# The 90° assumption in the worst phase error of a vector-sum phase shifter

> **The result.** A vector-sum phase shifter adds an in-phase signal weighted by $\cos\theta$ and a quadrature signal weighted by $\sin\theta$. The quadrature path has $g>1$ times the gain of the in-phase path, and the two paths are exactly 90° apart. Over all intended angles $\theta$, the largest phase error $d$ obeys $\sin d=(g-1)/(g+1)$.

**Comment 1: what is being measured.** Here $g$ is a ratio of voltage amplitudes, so an imbalance of $L$ decibels means $g=10^{L/20}$. Phasors multiply $e^{+j\omega t}$, so a later arrival lowers the phase. The output phase is counted from the output of the in-phase path alone, which is the output at $\theta=0$. The phase error $\delta$ is this output phase minus $\theta$. The weights are taken as exact, signs included, and $\theta$ runs over a full turn. Angles are in radians in the formulas and in degrees where numbers are quoted.

> **Line 1.** The output phasor is $\cos\theta+j\,g\sin\theta$.

**Comment 2: where the assumption enters.** It is the letter $j$. A quadrature path that leads by $90^\circ+\varepsilon$ contributes $j e^{j\varepsilon}g\sin\theta$ instead, and the output becomes

$$
V(\theta)=\cos\theta+j\,G\sin\theta,\qquad G=g\,e^{j\varepsilon}.
$$

Dropping the assumption therefore turns a real gain ratio into a complex one. In what follows $|\varepsilon|<\pi/2$.

> **Line 2.** The error is greatest at $\tan\theta=1/\sqrt g$, where $\sin\delta=(g-1)/(g+1)$.

**Comment 3: the missing steps, and a tie.** With $\varepsilon=0$, $|\theta|<\pi/2$ and $t=\tan\theta$, the error is $\delta=\arctan(gt)-\arctan t$. Its derivative with respect to $t$ vanishes when

$$
\frac{g}{1+g^2t^2}=\frac{1}{1+t^2}
\quad\Longrightarrow\quad g-1=g\,(g-1)\,t^2
\quad\Longrightarrow\quad t=\pm\frac{1}{\sqrt g}.
$$

At the positive root,

$$
\tan\delta=\frac{(g-1)t}{1+gt^2}=\frac{g-1}{2\sqrt g}.
$$

A right triangle with legs $g-1$ and $2\sqrt g$ has hypotenuse $g+1$, which gives the stated sine. The negative root gives $\delta=-d$. Adding 180° to $\theta$ reverses the whole output and leaves $\delta$ unchanged. So four settings share the worst magnitude: two with error $+d$ and two with error $-d$. A quadrature error breaks this tie.

> **Line 3.** Without the 90° assumption, the extreme errors are $\beta\pm A$, with
>
> $$\tan\beta=\frac{g\sin\varepsilon}{1+g\cos\varepsilon},\qquad \sin^2\!A=\frac{1+g^2-2g\cos\varepsilon}{1+g^2+2g\cos\varepsilon}.$$

**Comment 4: how to get there without solving for the new worst angle.** Write $\cos\theta$ and $j\sin\theta$ as half the sum and half the difference of $e^{j\theta}$ and $e^{-j\theta}$. Then remove the intended phase by multiplying with $e^{-j\theta}$:

$$
V e^{-j\theta}=\frac{1+G}{2}\left(1+\rho\,e^{-2j\theta}\right),\qquad \rho=\frac{1-G}{1+G}.
$$

The argument of the left side is $\delta$. The first factor on the right does not depend on $\theta$. Its argument is $\beta$, an offset common to all settings. The bracket carries all the variation with $\theta$.

**Comment 5: why the bracket swings by $\pm\arcsin|\rho|$.** As $\theta$ varies, $1+\rho e^{-2j\theta}$ runs round a circle of radius $|\rho|$ centred at 1. For $|\varepsilon|<\pi/2$ we have $\cos\varepsilon>0$, so $|\rho|<1$ and the circle lies in the right half-plane. Consider the triangle formed by the origin, the centre 1 and a point on the circle. If $\alpha$ is the angle at the origin and $\gamma$ the angle at the point on the circle, the law of sines gives

$$
\sin\alpha=|\rho|\sin\gamma\le|\rho|.
$$

Equality holds where the line from the origin touches the circle, on either side of the real axis. Hence $A=\arcsin|\rho|$, and squaring the magnitude of $\rho$ gives the expression in Line 3. At $\varepsilon=0$ this returns $\beta=0$ and $A=d$.

> **Line 4.** To first order in $\varepsilon$, the worst error magnitude is
>
> $$\delta_{\max}\approx\arcsin\frac{g-1}{g+1}+\frac{g}{1+g}\,|\varepsilon|.$$

**Comment 6: which part supplies the linear term.** The swing $A$ depends on $\varepsilon$ through $\cos\varepsilon$ and is smooth at $\varepsilon=0$ for $g>1$, so it has no linear term. The offset gives $\beta\approx g\varepsilon/(1+g)$. The first correction is thus a shift of the whole error curve, and the curve's peak-to-peak height is unchanged to this order.

**Comment 7: why there are bars around $\varepsilon$.** For $\varepsilon>0$ the shift enlarges the positive extreme and reduces the size of the negative one. For $\varepsilon<0$ the roles are exchanged. Since the two extremes were tied, the worst magnitude over a full turn grows for either sign. A sweep confined to the first quadrant would miss this: for small negative $\varepsilon$ its peak error falls, while the peak magnitude in the second and fourth quadrants rises.

**Comment 8: the worst setting moves, so why may it be held fixed?** At a fixed setting, differentiating the argument of $V$ gives

$$
\left.\frac{\partial\delta}{\partial\varepsilon}\right|_{\varepsilon=0}
=\frac{g^2\sin^2\theta}{\cos^2\theta+g^2\sin^2\theta}.
$$

At $\tan^2\theta=1/g$ this equals $g/(1+g)$, in agreement with Line 4. The worst setting does move at first order. But $\partial\delta/\partial\theta=0$ there, so a displacement proportional to $\varepsilon$ changes the error by a term in $\varepsilon^2$.

The displacement follows from the phase of $\rho$. Multiplying numerator and denominator by the conjugate of $1+G$ gives

$$
\rho=\frac{1-g^2-2jg\sin\varepsilon}{|1+G|^2}=-|\rho|\,e^{j\nu},\qquad \tan\nu=\frac{2g\sin\varepsilon}{g^2-1}.
$$

At the upper point of tangency, the radius from the centre 1 has direction $\pi/2+A$. Matching this to $\pi+\nu-2\theta$ gives

$$
\theta_+=\frac{\pi}{4}+\frac{\nu}{2}-\frac{A}{2}.
$$

For small $\varepsilon$ the worst setting therefore moves by $g\varepsilon/(g^2-1)$, a coefficient that grows without bound as $g\to1$.

> **Line 5.** Take a model SiGe BiCMOS vector modulator at 28 GHz with 1 dB of gain imbalance, the quadrature path being the stronger.

**Comment 9: turning a timing mismatch into $\varepsilon$.** Let the in-phase path be late by an assumed delay $\tau$ of 0.2 ps, with the separation otherwise exactly 90°. Relative to the in-phase output, the quadrature output then leads by an extra

$$
\varepsilon=2\pi f\tau,
$$

which is 2.02°. The gain ratio is $g=$ 1.122. The numbers below belong to this model.

| Quantity | Value in degrees |
|---|---|
| Worst error with exact 90° separation, $d$ | 3.30 |
| First correction, $g\varepsilon/(1+g)$ | 1.07 |
| Worst error to first order | 4.36 |
| Worst error from Line 3, $\beta+A$ | 4.51 |

The first correction is 32.3 percent of the error that gain imbalance alone produces. Meanwhile the worst positive setting moves from 43.4° to 51.8°, a displacement larger than $\varepsilon$ itself.

The phase error $\delta$ is plotted against the intended angle $\theta$ over half a turn, at 28 GHz and 1 dB of gain imbalance, for an in-phase path that is late by 0.2 ps, on time, or early by the same amount. The late path raises the positive peak and makes the negative one shallower, while the early path does the reverse.

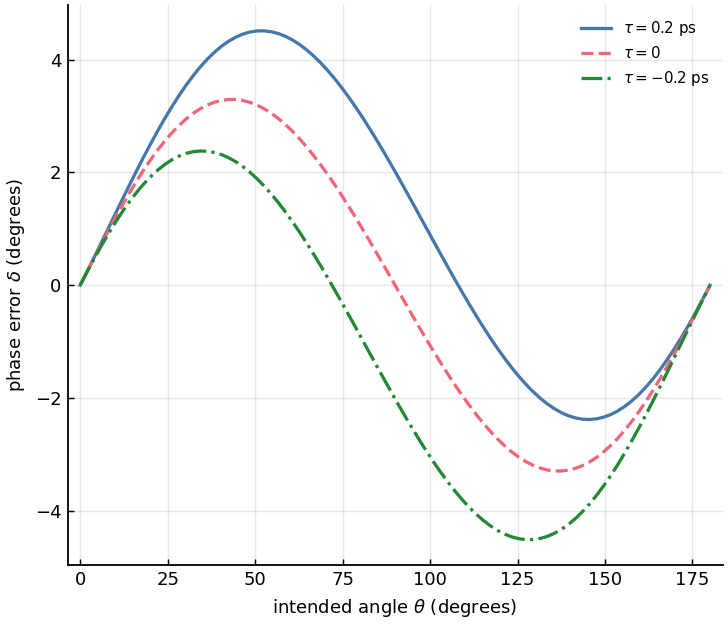

The broken tie shows in the two extremes:

| Quadrature error $\varepsilon$ | Most positive error | Most negative error |
|---|---|---|
| −2.02° | 2.38° | −4.51° |
| 0° | 3.30° | −3.30° |
| 2.02° | 4.51° | −2.38° |

**Comment 10: what the linear term leaves out.** Since $\beta$ is odd in $\varepsilon$, the quadratic term comes from $A$. Expanding $\cos\varepsilon\approx1-\varepsilon^2/2$ in $\sin^2\!A$ gives

$$
\sin^2\!A\approx\left(\frac{g-1}{g+1}\right)^2+\frac{2g(1+g^2)}{(1+g)^4}\,\varepsilon^2 .
$$

The derivative of $\sin^2\!A$ with respect to $A$ is $2\sin A\cos A$, which at $\varepsilon=0$ equals $4\sqrt g\,(g-1)/(g+1)^2$. Dividing by it,

$$
A\approx d+\frac{\sqrt g\,(1+g^2)}{2(1+g)^2(g-1)}\,\varepsilon^2 .
$$

In the model this term is 0.154°, against a difference of 0.151° between the last two rows of the first table.

**Comment 11: the linear formula needs $g>1$ first.** The factor $g-1$ in the last denominator shows that $\varepsilon$ must be small compared with the gain imbalance, as well as small compared with 1. The ratio of the quadratic to the linear term is

$$
\frac{(1+g^2)\,|\varepsilon|}{2\sqrt g\,(g^2-1)},
$$

which is 0.145 here. At $g=1$ the formulas of Line 3 reduce to $\beta=\varepsilon/2$ and $\sin A=\tan(|\varepsilon|/2)$. The worst error then starts as $|\varepsilon|$, whereas setting $g=1$ in Line 4 would give $|\varepsilon|/2$. With equal gains the swing itself is linear in $|\varepsilon|$, and it supplies the missing half.

**Comment 12: the correction depends on the zero of phase.** Since $|\rho|<1$, the logarithm of the bracket in Comment 4 can be expanded in powers of $\rho e^{-2j\theta}$. Each power averages to zero over a full turn of $\theta$, so the mean phase error is $\beta$. If phase is counted from this mean, the offset drops out and the worst error is $A$. The first correction is then the quadratic term of Comment 10, and the worst error in the model is 3.45°.

Counting from the in-phase output also makes the two paths unequal in their roles. Line 3 holds for any positive gain ratio. If the in-phase path is the stronger by the factor $g$, replace $g$ by $1/g$: $A$ stays the same, and the linear term becomes $|\varepsilon|/(1+g)$. With the same imbalance and delay, the first correction is then 0.950° instead of 1.07°.